# Deuterium entering aluminium-doped silicon: the exponential profile before the traps fill

## Problem

A thick, uniformly aluminium-doped silicon crystal occupies $x>0$ and is held at 100 °C. It contains no deuterium at first. From $t=0$ a source keeps the concentration of free deuterium just inside the surface at $C_0$. Free deuterium diffuses inward as the ion $\mathrm{D^+}$, and each ionised acceptor $\mathrm{Al^-}$ can capture one such ion.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 373.15 K | given |
| Acceptor (trap) density | $N$ | 10¹⁵ cm⁻³ | given |
| Exposure time | $t$ | 10 s | given |
| Depth of interest | $x_1$ | 300 nm | given |
| Static dielectric constant of Si | $\varepsilon_r$ | 11.7 | compiled value at 300 K, Ioffe Institute |
| Diffusivity of free deuterium | $D$ | 10⁻⁹ cm²/s | assumed |
| Free deuterium at the surface | $C_0$ | 10¹² cm⁻³ | assumed |

Find

1. the capture radius $R$ of an acceptor;
2. the decay length $L$ of the free deuterium, and its concentration at $x_1$;
3. the trapped concentration at the surface and at $x_1$ after the exposure;
4. the trapped amount per unit area;
5. the time window in which these answers hold.

**Premises.** Captured deuterium stays captured. All acceptors are ionised at the start. There is no electric field on the scale of the profile, so the bands are flat up to the surface. The field around one acceptor is an unscreened Coulomb field, and the compiled $\varepsilon_r$ is assumed to apply at the process temperature. Concentrations are averages over planes parallel to the surface. Because $D$ and $C_0$ are assumed, the concentrations and times below belong to this model.

## Solution

### 1. Capture radius

Let $r$ be the distance from an acceptor. The energy of a $\mathrm{D^+}$ ion there is

$$U(r)=-\frac{e^2}{4\pi\varepsilon_r\varepsilon_0 r}=-k_BT\,\frac{r_c}{r},\qquad r_c=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT}.$$

The length $r_c$ is the distance at which the attraction equals $k_BT$. Let $c(r)$ be the local ion concentration, equal to $C$ far away and zero at a small contact radius $a$, where ions are captured. In the steady state the number of ions arriving per unit time, $I$, is the same through every sphere. Diffusion and drift together give

$$I=4\pi r^2D\left(\frac{dc}{dr}+\frac{r_c}{r^2}\,c\right).$$

Multiplication by $e^{-r_c/r}$ turns the bracket into a total derivative:

$$\frac{I}{4\pi D}\,\frac{e^{-r_c/r}}{r^2}=\frac{d}{dr}\left(c\,e^{-r_c/r}\right).$$

Integration from $a$ to infinity gives

$$\frac{I}{4\pi D}\,\frac{1-e^{-r_c/a}}{r_c}=C
\quad\Longrightarrow\quad
I=4\pi D\,\frac{r_c}{1-e^{-r_c/a}}\,C .$$

The capture radius $R$ is defined by $I=4\pi RDC$. In the limit $a\ll r_c$, which is adopted here, $R=r_c$. The data give

$R$ = 3.83 nm = 3.83 × 10⁻⁷ cm.

### 2. Free deuterium

Let $C(x,t)$ be the free and $C_t(x,t)$ the trapped concentration. The density of empty traps is $N-C_t$, and each of them captures $4\pi RDC$ ions per unit time. Hence

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-4\pi RD\,(N-C_t)\,C,\qquad
\frac{\partial C_t}{\partial t}=4\pi RD\,(N-C_t)\,C .$$

While the traps are nearly empty, $N-C_t$ may be replaced by $N$. The first equation becomes linear:

$$\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial x^2}-\frac{C}{L^2}\right),\qquad L=\frac{1}{\sqrt{4\pi RN}} .$$

Its steady solution with $C=C_0$ at $x=0$ and $C\to0$ at great depth is

$$C_s(x)=C_0\,e^{-x/L}.$$

The diffusivity has dropped out of $L$, because it multiplies both the transport and the capture. In numbers,

- $4\pi RN$ = 4.81 × 10⁹ cm⁻²;
- $L$ = 1.44 × 10⁻⁵ cm = 144 nm;
- $C_s(x_1)$ = 1.25 × 10¹¹ cm⁻³.

Inserting $R=r_c$ gives a second form of the decay length:

$$L=\sqrt{\frac{\varepsilon_r\varepsilon_0k_BT}{e^2N}} .$$

This is the Debye length of a non-degenerate hole gas of density $N$. It also checks the unscreened field used in part 1: $R/L$ = 0.0265, so the capture sphere is small compared with the screening length.

### 3. Trapped deuterium

Once the free profile is steady, the trapped concentration grows at the rate

$$\frac{\partial C_t}{\partial t}=4\pi RDN\,C_0\,e^{-x/L}.$$

To get the amount, and not just the rate, we must account for the time during which the free profile builds up. Define the deficit $u=C_s-C$ and its time integral $W(x)=\int_0^\infty u\,dt$. The deficit obeys the same linear equation as $C$. It starts at $C_s$ and ends at zero. Integrating that equation over all time gives

$$-C_0e^{-x/L}=D\left(W''-\frac{W}{L^2}\right),\qquad W(0)=0,\quad W(\infty)=0 .$$

The trial form $W=\beta\,x\,e^{-x/L}$ gives $W''-W/L^2=-\frac{2}{L}\,\beta\,e^{-x/L}$, so $\beta=C_0L/(2D)$ and

$$W(x)=C_0\,\frac{xL}{2D}\,e^{-x/L}.$$

Subtracting this deficit from $C_st$ gives the trapped concentration after the build-up:

$$C_t(x,t)=4\pi RDN\,C_0\left(t-\frac{xL}{2D}\right)e^{-x/L}.$$

Thus trapping at depth $x$ runs behind trapping at the surface by the delay $xL/(2D)$. For the given exposure:

- growth rate at the surface: $4\pi RDNC_0$ = 4.81 × 10¹² cm⁻³ s⁻¹;
- trapped at the surface: $C_t(0,t)$ = 4.81 × 10¹³ cm⁻³;
- delay at $x_1$: 0.216 s;
- trapped at $x_1$: $C_t(x_1,t)$ = 5.88 × 10¹² cm⁻³.

### 4. Trapped amount per unit area

Integrate $C_t$ over depth, using $4\pi RN=1/L^2$:

$$Q=\int_0^\infty C_t\,dx=\frac{DC_0}{L}\,t-\frac{C_0L}{2}.$$

The first term is the steady flux through the surface, $-D\,dC_s/dx$ at $x=0$, times the exposure time. The second term is the part lost to the delay. In numbers,

- steady flux: $DC_0/L$ = 6.94 × 10⁷ cm⁻² s⁻¹;
- trapped amount: $Q$ = 6.86 × 10⁸ cm⁻².

### 5. The time window

**Lower end: the free profile must be steady.** Write $u=e^{-t/\tau}v$ with

$$\tau=\frac{L^2}{D}=\frac{1}{4\pi RDN}.$$

Then $v$ obeys the plain diffusion equation, vanishes at the surface and starts at $C_0e^{-x/L}$. By the maximum principle $0\le v\le C_0$, so $0\le u\le C_0e^{-t/\tau}$. Here $\tau$ = 0.208 s, and at the end of the exposure $e^{-t/\tau}$ = 1.3 × 10⁻²¹. The free profile has therefore settled.

**Upper end: the traps must be nearly empty.** At the surface $C=C_0$ at all times $t>0$, and the full trapping equation can be solved without replacing $N-C_t$:

$$C_t(0,t)=N\left(1-e^{-t/t_f}\right),\qquad t_f=\frac{1}{4\pi RDC_0}.$$

Since $C\le C_0$ at every depth, no deeper layer has a larger filled fraction than the surface. Here $t_f$ = 208 s, and the filled fraction at the surface after the exposure is 4.70 %. The linear growth law gives 4.81 %, the first term of the expansion in $t/t_f$.

The linear growth law is compared with the full solution for the trapped concentration at the surface, as a function of the exposure time, at 100 °C with $N$ = 10¹⁵ cm⁻³, $D$ = 10⁻⁹ cm²/s and $C_0$ = 10¹² cm⁻³ held fixed. The two curves nearly coincide at the given exposure of 10 s and separate as $t$ approaches $t_f$. There the linear law reaches $N$ and goes on rising, while the full solution levels off towards $N$.

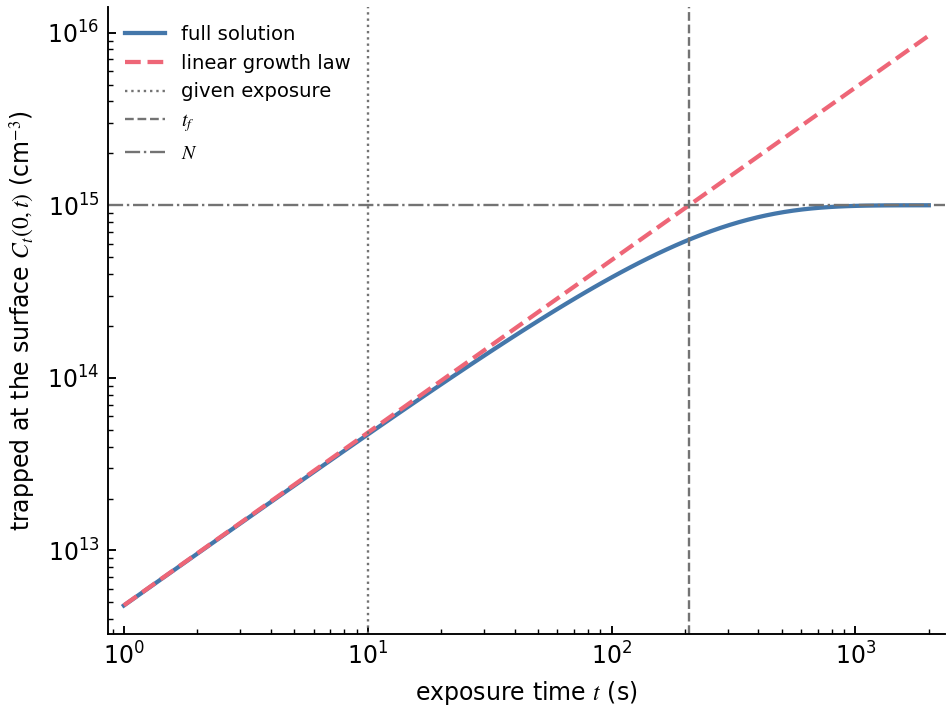

The required window is therefore

$$\frac{1}{4\pi RDN}\ll t\ll\frac{1}{4\pi RDC_0}.$$

The ratio of its ends is $t_f/\tau=N/C_0$, so the window exists if $C_0\ll N$. In this model $N/C_0$ = 1000.

**Effect of the filled traps on the free profile.** During the exposure the density of empty traps lies between $N(1-f)$ and $N$, where $f$ is the final filled fraction at the surface. More empty traps mean less free deuterium. The free concentration therefore lies below the steady profile for trap density $N(1-f)$, whose decay length is $L/\sqrt{1-f}$. At $x_1$ this upper bound is 1.31 × 10¹¹ cm⁻³, to be compared with the 1.25 × 10¹¹ cm⁻³ of the steady profile $C_s(x_1)$.

## Answers

| Quantity | Result |
|---|---|
| Capture radius $R$ | 3.83 nm |
| Decay length $L$ | 144 nm |
| Free deuterium at $x_1$ | 1.25 × 10¹¹ cm⁻³ |
| Trapped deuterium at the surface | 4.81 × 10¹³ cm⁻³ |
| Trapped deuterium at $x_1$ | 5.88 × 10¹² cm⁻³ |
| Trapped amount per area $Q$ | 6.86 × 10⁸ cm⁻² |
| Time window | $\tau\ll t\ll t_f$, with $\tau$ = 0.208 s and $t_f$ = 208 s |

## Changing the doping

Suppose the acceptor density is raised fourfold, with $R$, $D$ and $C_0$ unchanged and $C_0\ll N$. The formulas then give these changes:

- $L\propto N^{-1/2}$, so the profile becomes half as deep.
- The growth rate at the surface is proportional to $N$, so it becomes four times as large.
- The steady flux $DC_0/L$ is proportional to $N^{1/2}$, so the crystal takes up deuterium twice as fast.
- The filling time $t_f$ does not contain $N$. Each surface trap sees the same $C_0$ and fills at the same pace as before.